# Gel dose of an acid-catalysed crosslinking resist

I want the exposure dose at which a film of linear chains, crosslinked by photogenerated acid during the post-exposure bake, reaches its gel point at the end of the bake. I need three pieces: the acid made by the exposure, the crosslinks made by that acid, and the crosslink density at which connected clusters stop being finite.

## Premises and conventions

**Chains.** The polymer consists of linear chains. A fraction $w_P$ of all repeat units sits on chains of $P$ units, so $\sum_P w_P=1$. With equal repeat units this is also the weight fraction, and

$$P_w=\sum_P w_P P$$

is the weight-average chain length, taken finite and larger than 1.

**Crosslinks.** A crosslink joins two repeat units, and a unit bears at most one. I write $q$ for the fraction of repeat units that bear a completed crosslink. The number of crosslinks per repeat unit is therefore $q/2$.

**Randomness.** Every unit bears a crosslink with the same probability $q$, independently of the other units on its chain. Crosslinked units are paired at random throughout the film. Up to the gel point I neglect closed loops, so a finite cluster is a tree of chains.

**Acid.** $H$ is the acid concentration divided by the initial concentration of acid generator, hence $0\le H\le 1$. I take it proportional to the dose $E$ in the range used,

$$H=bE ,$$

with $b$ in reciprocal dose units. The acid is uniform in the film and is neither lost nor consumed during the bake.

**Bake.** The temperature is constant, and the bake lasts for a time $t$. A randomly placed fraction $q_m\le 1$ of the units can crosslink. Each eligible unit that is still unreacted does so at the rate $kH^n$, where $n>0$ is the acid order. Since $H$ has no dimension, $k$ is a reciprocal time for any $n$. No crosslinks exist before the bake.

## Step 1: crosslinks formed in the bake

The fraction of units that are eligible and unreacted is $q_m-q$. The rate premise gives

$$\frac{dq}{dt}=kH^n\,(q_m-q),\qquad q(0)=0 .$$

Because $H$ is constant, I can separate the variables and integrate from the start of the bake:

$$\int_0^{q}\frac{dq'}{q_m-q'}=-\ln\!\left(1-\frac{q}{q_m}\right)=kH^n t .$$

Solving for $q$ and inserting $H=bE$,

$$q(E)=q_m\left[1-e^{-kt(bE)^n}\right].$$

At fixed $t>0$ the exponent grows with $E$, so $q$ increases strictly with dose. It stays below $q_m$ at every finite dose. These two properties decide later whether a gel dose exists and whether it is unique.

## Step 2: cluster size under random crosslinking

I define the gel point as the smallest $q$ at which the weight-average cluster size is no longer finite. To find that size, I pick a repeat unit at random and count the expected number of units in its cluster.

**The first chain.** The chosen unit lies on a chain of length $P$ with probability $w_P$. The expected number of units on this chain is $P_w$. Each of them bears a crosslink with probability $q$, so on average $qP_w$ crosslinks lead away from it.

**A chain reached through a crosslink.** Each unit is equally likely to be crosslinked, and partners are paired at random. The partner at the far end of a crosslink is therefore a randomly chosen unit, and its chain has length $P$ with probability $w_P$. This chain contributes $P_w$ units on average.

One of its units is already used by the crosslink I arrived through. The other $P-1$ units each bear a further crosslink with probability $q$. The mean number of onward crosslinks is

$$r=\sum_P w_P\,q(P-1)=q(P_w-1).$$

**The sum over generations.** Let $Y$ be the expected number of units reached by following one crosslink outward. The first chain reached gives $P_w$, the next generation $rP_w$, the one after that $r^2P_w$, and so on:

$$Y=P_w\,(1+r+r^2+\dots).$$

For $r<1$ this geometric series converges to

$$Y=\frac{P_w}{1-q(P_w-1)} .$$

The weight-average number of repeat units per cluster is then

$$X_w=P_w+qP_wY=P_w\left[1+\frac{qP_w}{1-q(P_w-1)}\right].$$

Over the common denominator the numerator is $1-qP_w+q+qP_w=1+q$, so

$$X_w=\frac{P_w\,(1+q)}{1-q(P_w-1)} .$$

For $r\ge 1$ the series diverges. The gel point is thus $r=1$, that is

$$q_g=\frac{1}{P_w-1}.$$

The chain-length distribution enters through $P_w$ alone. For large $P_w$ the ratio of $1/(P_w-1)$ to $1/P_w$ tends to 1, and the criterion becomes

$$q_g=\frac{1}{P_w}\qquad (P_w\gg 1).$$

As a check on the counting, let $P_n$ be the number-average chain length. A chain then carries $q_gP_n=P_n/P_w$ crosslinked units on average at the gel point. For chains of equal length this is one crosslinked unit per chain, or half a crosslink per chain, since each crosslink is shared by two units.

## Step 3: from crosslink density to dose

I set the crosslink density at the end of the bake equal to its large-$P_w$ gel value:

$$q_m\left[1-e^{-kt(bE_g)^n}\right]=\frac{1}{P_w}.$$

Dividing by $q_m$ and isolating the exponential,

$$e^{-kt(bE_g)^n}=1-\frac{1}{q_mP_w}.$$

For a finite positive dose the left side lies strictly between 0 and 1. The right side does so if and only if $q_mP_w>1$. In that case I take the logarithm, divide by $-kt$ and take the positive $n$th root:

$$\boxed{E_g=\frac{1}{b}\left[\frac{-\ln\!\left(1-\dfrac{1}{q_mP_w}\right)}{kt}\right]^{1/n},\qquad q_mP_w>1}$$

Since $q(E)$ increases strictly, this solution is unique. Smaller doses leave the film below the gel point, and larger doses carry it beyond.

If $q_mP_w\le 1$, then $q(E)<q_m\le 1/P_w$ at every finite dose, and the film does not gel. Neither a longer bake nor a larger $k$ changes this, because both alter the approach to $q_m$ and leave $q_m$ itself unchanged.

The acid premise adds a condition on attainability. The dose must lie in the range where $H=bE$ holds, which requires at least $bE_g\le 1$. By the boxed formula this means

$$kt\ge-\ln\!\left(1-\frac{1}{q_mP_w}\right).$$

## Step 4: what the large-chain form changes

Keeping $P_w-1$ in the gel criterion, the same algebra gives

$$E_g^{\,\mathrm{f}}=\frac{1}{b}\left[\frac{-\ln\!\left(1-\dfrac{1}{q_m(P_w-1)}\right)}{kt}\right]^{1/n},\qquad q_m(P_w-1)>1 .$$

This dose is the higher one, because its critical crosslink density is higher and $q(E)$ increases with $E$. To see when the two forms merge, I hold $a=q_mP_w>1$ fixed and let $P_w$ grow. Then $q_m(P_w-1)=a-a/P_w$ tends to $a$, the logarithms become equal, and the ratio of the doses tends to 1.

Close to the threshold the replacement needs more care. For $1/P_w<q_m\le 1/(P_w-1)$ the boxed form gives a finite dose, whereas the finite-chain criterion gives no gel.

The sensitivity to chain length shows the same thing. With $x=1/(q_mP_w)$, so that $dx/d\ln P_w=-x$, differentiating the boxed result at fixed $q_m,k,t,b,n$ gives

$$\frac{d\ln E_g}{d\ln P_w}=-\frac{1}{n}\,\frac{x}{(1-x)\,[-\ln(1-x)]}.$$

For small $x$, $-\ln(1-x)$ approaches $x$ and the slope tends to $-1/n$. For $0<x<1$ the slope is steeper than that. The functions $x/(1-x)$ and $-\ln(1-x)$ both start at zero, and their derivatives are $1/(1-x)^2$ and $1/(1-x)$, so the first function is the larger. As $x$ approaches 1 the slope diverges: near the threshold a small change in chain length shifts the gel dose strongly.

The bake time acts more simply. At fixed $q_mP_w$, $E_g\propto t^{-1/n}$.

## Numerical illustration

I take a narrow-distribution polyhydroxystyrene with $P_w=50$ and a bake of 60 s. The remaining parameters are assumed, so the doses below belong to this model:

- crosslinkable fraction $q_m=0.1$ (assumed)
- rate constant $k=0.2$ s$^{-1}$ at the bake temperature (assumed)
- acid order $n=1.5$ (assumed)
- acid yield $b=0.01$ cm$^2$/mJ (assumed)

First I check that a gel can form: $q_mP_w=5$, which exceeds 1. The large-chain gel point is $q_g=0.0200$, so 20 % of the crosslinkable units must react.

The logarithm is $-\ln(1-x)=0.223$, and $kt=12$. The acid level needed is therefore

$$bE_g=\left(\frac{0.223}{12}\right)^{1/1.5}=0.0702,$$

which is below 1, as the definition of $H$ requires. Dividing by $b$,

$$E_g=7.02\ \text{mJ/cm}^2 .$$

With $P_w-1$ in place of $P_w$ the dose is 7.13 mJ/cm$^2$, so the large-chain form lies 1.50 % lower for these parameters.

The chain length $P_w$ is varied in the plot, with $q_m=0.1$, $k=0.2$ s$^{-1}$, $t=60$ s, $n=1.5$ and $b=0.01$ cm$^2$/mJ held fixed. Both gel doses fall as the chains grow longer, and the two forms draw together. Towards short chains they separate, and the finite-chain dose climbs more steeply as $P_w$ approaches its threshold at 11.

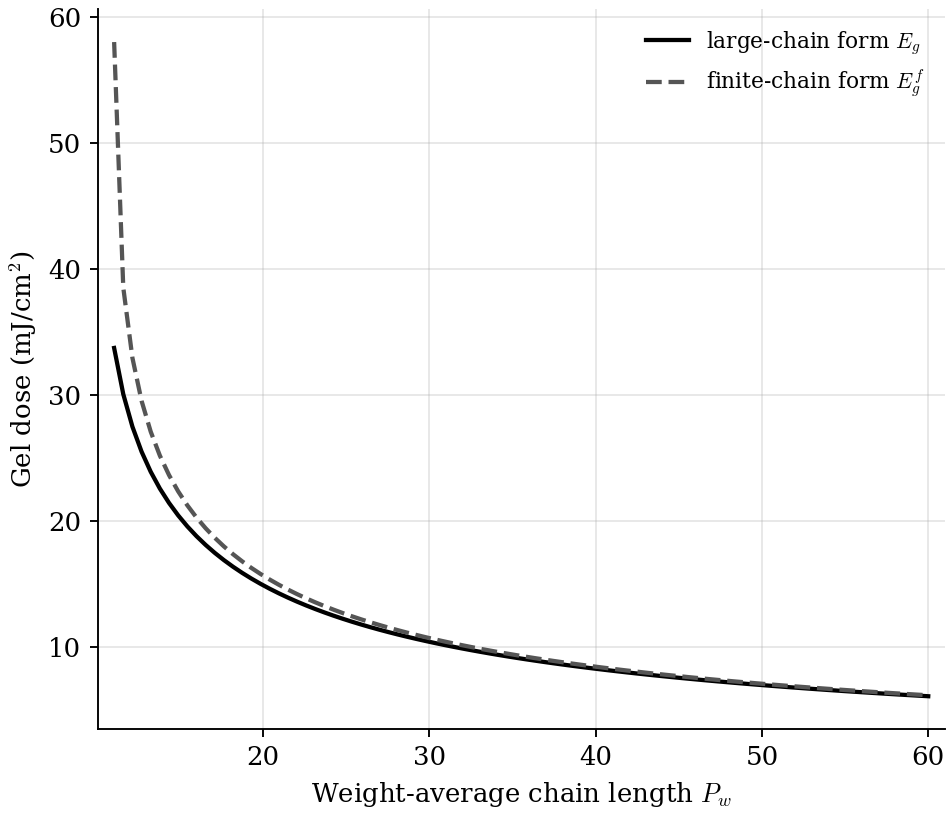

